# Nonlocal carrier temperature: limits and scaling in a reverse-biased silicon junction

## Statement

Electrons move in the $+x$ direction in a stationary one-dimensional flow. $F(x)$ is the accelerating field, positive when the force on an electron points along $+x$, and $q>0$ is the elementary charge. The premises are:

- constant speed $v$ and constant energy relaxation time $\tau_w$;
- no heat conduction and no generation or recombination;
- energy flux $\tfrac52 nvkT_n$, apart from the constant flux of drift energy, and relaxation of the thermal energy $\tfrac32 kT_n$ towards $\tfrac32 kT_L$;
- a bounded carrier temperature far upstream.

Then the excess temperature $\Theta=T_n-T_L$ is

$$\Theta(x)=\frac{2q}{5k}\int_{-\infty}^{x}F(s)\,e^{-(x-s)/L}\,ds,\qquad L=\tfrac53\,v\tau_w .$$

For a one-sided abrupt p⁺-n junction, let the depletion layer occupy $0<x<W$ with $F=F_m(1-x/W)$, and let the field vanish elsewhere. The total potential drop, built-in part included, is $V=F_mW/2$. With $r=W/L$, the peak excess temperature and its position are

$$\Theta_p=\frac{2qF_mL}{5k}\,g(r),\qquad g(r)=1-\frac{\ln(1+r)}{r},\qquad x_p=L\ln(1+r).$$

Two limits frame this result:

$$\Theta_{\rm loc}=\frac{2qF_mL}{5k}\quad(r\to\infty),\qquad \Theta_{\rm bal}=\frac{2qV}{5k}\quad(r\to0).$$

The first is set by the peak field, the second by the potential drop. They are equal at $r=2$, which defines the crossover $W=2L$.

## Dimensional analysis

The balance contains temperature through the voltage $k\Theta/q$. The other quantities are $F_m$, $W$, $v$, $\tau_w$ and $x$. These six quantities have three independent dimensions (voltage, length, time), so three dimensionless groups remain. Time enters through $v$ and $\tau_w$ alone, hence these two combine as $v\tau_w$, and

$$\frac{k\Theta}{q}=F_mL\;\Phi\!\left(\frac{x}{L},\frac{W}{L}\right).$$

At the peak, $x/L$ is itself a function of $r$, and one group remains besides the scaled temperature. The lattice temperature shifts $T_n$ without changing $\Theta$, because $v$ and $\tau_w$ are held fixed.

| $r=W/L$ | $\Theta_p/\Theta_{\rm loc}=g$ | $\Theta_p/\Theta_{\rm bal}=2g/r$ |
|---|---|---|
| 1/5 | 0.0884 | 0.884 |
| 1 | 0.307 | 0.614 |
| 2 | 0.451 | 0.451 |
| 5 | 0.642 | 0.257 |
| 20 | 0.848 | 0.0848 |

## Regimes and crossovers

The leading corrections are

$$\Theta_p=\Theta_{\rm bal}\left(1-\tfrac23r+\dots\right)\quad(r\ll1),\qquad
\Theta_p=\Theta_{\rm loc}\left(1-\frac{\ln r}{r}-\dots\right)\quad(r\gg1).$$

The short-junction correction is linear in $r$. The long-junction correction carries a logarithm, because the peak lies about $L\ln r$ downstream of the field maximum and meets a lower field there.

$r=W/L$ is varied at fixed $F_m$ and $L$, and the peak excess temperature is plotted in units of $\Theta_{\rm loc}$ together with its two limits. The full result stays below both limits and bends gradually from one to the other. At their intersection, $r=2$, it reaches only 0.451 of their common value.

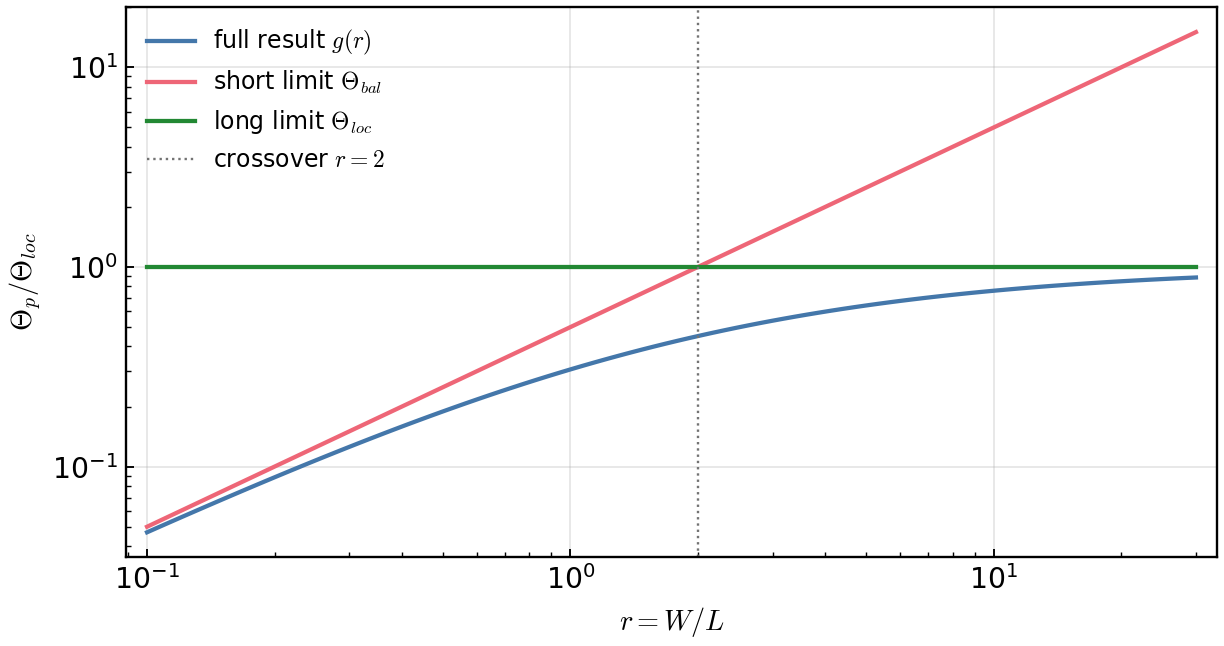

In the depletion approximation, with donor density $N$, permittivity $\varepsilon$ and no mobile charge in Poisson's equation,

$$W=\sqrt{\frac{2\varepsilon V}{qN}},\qquad F_m=\sqrt{\frac{2qNV}{\varepsilon}} .$$

This turns the two limits into scaling laws for each parameter:

| Varied | Held fixed | Small value | Large value | Crossover |
|---|---|---|---|---|
| $\tau_w$ | $v,V,N$ | $\Theta_p\propto\tau_w$ | $\Theta_{\rm bal}$, constant | $\tau_w=3W/(10v)$ |
| $v$ | $\tau_w,V,N$ | $\Theta_p\propto v$ | $\Theta_{\rm bal}$, constant | $v=3W/(10\tau_w)$ |
| $W$ | $F_m,L$ | $\Theta_p\propto W$ | $\Theta_{\rm loc}$, constant | $W=2L$ |
| $N$ | $V,L$ | $\Theta_p\propto N^{1/2}$ | $\Theta_{\rm bal}$, constant | $N=\varepsilon V/(2qL^2)$ |
| $V$ | $N,L$ | $\Theta_p\propto V$ | $\Theta_p\propto V^{1/2}$ | $V=2qNL^2/\varepsilon$ |

The corrections above apply to every row with the corresponding $r$. At fixed $V$, for example, the approach to the heavy-doping limit has the relative correction $-\tfrac23r$, whose magnitude falls as $N^{-1/2}$.

At fixed $W$ and $L$, $\Theta_p$ is proportional to $F_m$ throughout. The crossover in field then concerns $T_n$ itself: $\Theta_p=T_L$ at

$$F_h=\frac{5kT_L}{2qL\,g(r)} .$$

For $F_m\ll F_h$, the peak temperature is $T_L(1+F_m/F_h)$, with a correction linear in the field. For $F_m\gg F_h$, the same sum reads $\Theta_p(1+F_h/F_m)$, with a correction that falls as $1/F_m$.

**Position.** Near the entrance,

$$\Theta=\frac{2qF_m}{5k}\,x\left[1-\frac x2\left(\frac1L+\frac1W\right)+\dots\right].$$

For $x\gg L$ inside the layer, $\Theta$ approaches $(2qL/5k)\,F_m[1-(x-L)/W]$, the local expression evaluated one length $L$ upstream. The initial straight line and this line meet at $x=L$. Beyond $x=W$, $\Theta$ decays as $e^{-(x-W)/L}$.

## Numbers for the silicon junction

The junction has $T_L=$ 300 K, $V=$ 5 V and $N=$ 10¹⁷ cm⁻³. The compiled static dielectric constant is 11.7 (Ioffe Institute) and the compiled band gap is 1.12 eV (Wing 2021). The transport parameters are assumed: $v=$ 10⁷ cm/s and $\tau_w=$ 0.3 ps. The temperatures below are therefore those of the model.

| Quantity | Value |
|---|---|
| $L$ | 50 nm |
| $W$ | 254 nm |
| $F_m$ | 3.93 × 10⁵ V/cm |
| $r$ | 5.09 |
| $x_p$ | 90.3 nm |
| $\Theta_{\rm loc}$ | 9130 K |
| $\Theta_{\rm bal}$ | 2.32 × 10⁴ K |
| $\Theta_p$ | 5890 K |
| crossover $\tau_w$ | 0.763 ps |
| crossover $v$ | 2.54 × 10⁷ cm/s |
| crossover $W$ at fixed $F_m$ | 100 nm |
| crossover $N$ at fixed $V$ | 6.47 × 10¹⁷ cm⁻³ |
| crossover $V$ at fixed $N$ | 0.773 V |
| $F_h$ at fixed $W$ | 2.00 × 10⁴ V/cm |

The junction lies on the long side of the temperature crossover, $r>2$.

**Energy bounds.** For any non-negative field with maximum $F_m$ and total drop $V$, $\Theta$ exceeds neither $\Theta_{\rm loc}$ nor $\Theta_{\rm bal}$. An excess thermal energy $\tfrac32k\Theta$ equal to the gap $E_g$ thus requires both

$$V\ge\frac{5E_g}{3q}\qquad\text{and}\qquad F_m\ge\frac{5E_g}{3qL}=\frac{E_g}{qv\tau_w}.$$

The thresholds are 1.87 V and 3.73 × 10⁵ V/cm. This junction exceeds both, yet its peak excess energy is 0.761 eV, below the gap. The two conditions are necessary but not sufficient.

## Consequence for impact ionisation

Define the effective field $F_{\rm eff}=5k\Theta/(2qL)$. It equals $F$ in a uniform field. Take the model ionisation coefficient

$$\alpha=\alpha_\infty e^{-F_c/F_{\rm eff}}$$

with assumed $\alpha_\infty=$ 7 × 10⁵ cm⁻¹ and $F_c=$ 1.2 × 10⁶ V/cm, and write $c=F_c/F_m$. The peak coefficient is $\alpha_\infty e^{-c/g(r)}$, against $\alpha_\infty e^{-c}$ for a local law at the peak field. At fixed $c$, the exponent has the limits

$$-\frac cg=-\frac{2c}{r}-\frac{4c}{3}+\dots\quad(r\ll1),\qquad
-\frac cg=-c-\frac{c\ln r}{r}-\dots\quad(r\gg1).$$

In the short limit the second term does not vanish with $r$. Inserting $\Theta_{\rm bal}$ into the exponential therefore leaves out a factor $e^{-4c/3}$ even as $r\to0$, although the relative error of $\Theta_{\rm bal}$ itself vanishes. For the present $c=$ 3.05 this factor is 0.0171.

In the long limit the correction is multiplied by $c$. Define the ionisation crossover as the $r$ at which the peak coefficient is smaller than the local one by a factor $e$:

$$g(r_i)=\frac{c}{1+c}.$$

At fixed $F_m$ this gives $r_i=$ 9.54, or $W=$ 477 nm. The junction lies between the two crossovers, $2<r<r_i$. It is on the long side for the temperature, while its peak ionisation coefficient is still reduced by more than a factor $e$.

To first order in $\alpha$, the mean number of pairs produced in the depletion layer per entering electron is $I=\int_0^W\alpha\,dx$, evaluated on the flow without generation. With $t=1-x/W$, the local law gives

$$I_{\rm loc}=\alpha_\infty W\int_0^1e^{-c/t}\,dt=\alpha_\infty W\,E_2(c),$$

where $E_2$ is the exponential integral of order 2. Its value is 0.178. With $F_{\rm eff}$ the value is 0.0589, so the local estimate is larger by a factor 3.02.

## Proofs

**Convolution.** Without generation, $nv$ is constant; with constant $v$, so is $n$. The drift energy is constant too and drops out of the flux divergence. The energy balance reads

$$\frac{d}{dx}\left(\tfrac52nvkT_n\right)=nvqF-\frac{3nk}{2\tau_w}(T_n-T_L).$$

Division by $\tfrac52nvk$ gives

$$\frac{d\Theta}{dx}+\frac{\Theta}{L}=\frac{2q}{5k}F,\qquad \frac1L=\frac{3}{5v\tau_w}.$$

Multiply by $e^{x/L}$ and integrate. The homogeneous solution $Ce^{-x/L}$ grows without bound upstream, so $C=0$, and the stated convolution follows.

**Junction profile.** The field vanishes for $x<0$, hence $\Theta(0)=0$. Integration over $0<s<x$ gives, for $0\le x\le W$,

$$\Theta(x)=\Theta_{\rm loc}\left[\left(1+\frac1r\right)\left(1-e^{-x/L}\right)-\frac xW\right].$$

Its derivative is proportional to $(1+1/r)e^{-x/L}-1/r$, which decreases and has one zero, $x_p=L\ln(1+r)$. Since $\ln(1+r)<r$, this point lies inside the layer. There $d\Theta/dx=0$, so the differential equation gives $\Theta_p=(2qL/5k)F(x_p)$, which is $\Theta_{\rm loc}\,g(r)$.

**Limits of $g$.** For small $r$, $\ln(1+r)=r-r^2/2+r^3/3-\dots$ gives $g=\tfrac r2(1-\tfrac23r+\dots)$, and $\Theta_{\rm loc}\,r/2=\Theta_{\rm bal}$. Inversion gives $1/g=2/r+4/3+\dots$. For large $r$, $\ln(1+r)=\ln r+1/r-\dots$ gives $g=1-\ln r/r-1/r^2+\dots$. Moreover, $\ln(1+r)/r$ is the mean of $1/(1+t)$ over $0<t<r$, which decreases with $r$. Hence $g$ increases, and $r_i$ is unique.

**General profiles.** For a twice differentiable field that is bounded together with its derivatives, two integrations by parts give

$$\int_{-\infty}^xF e^{-(x-s)/L}ds=LF(x)-L^2F'(x)+L^2\int_{-\infty}^xF''(s)e^{-(x-s)/L}ds .$$

The last term is at most $L^3\max|F''|$ in magnitude. For a field of finite extent and large $L$, expansion of the exponential gives instead

$$\int F\,ds-\frac1L\int(x-s)F\,ds+\dots,$$

with both integrals over the upstream region. At $x=W$ in the junction, the second integral is $F_mW^2/3$, which reproduces the factor $1-\tfrac23r$.

**Bounds.** The kernel lies between 0 and 1, so the convolution of a non-negative field is at most $V$. Replacing $F$ by $F_m$ bounds it by $F_mL$. Multiplication by $2q/5k$ gives $\Theta_{\rm bal}$ and $\Theta_{\rm loc}$.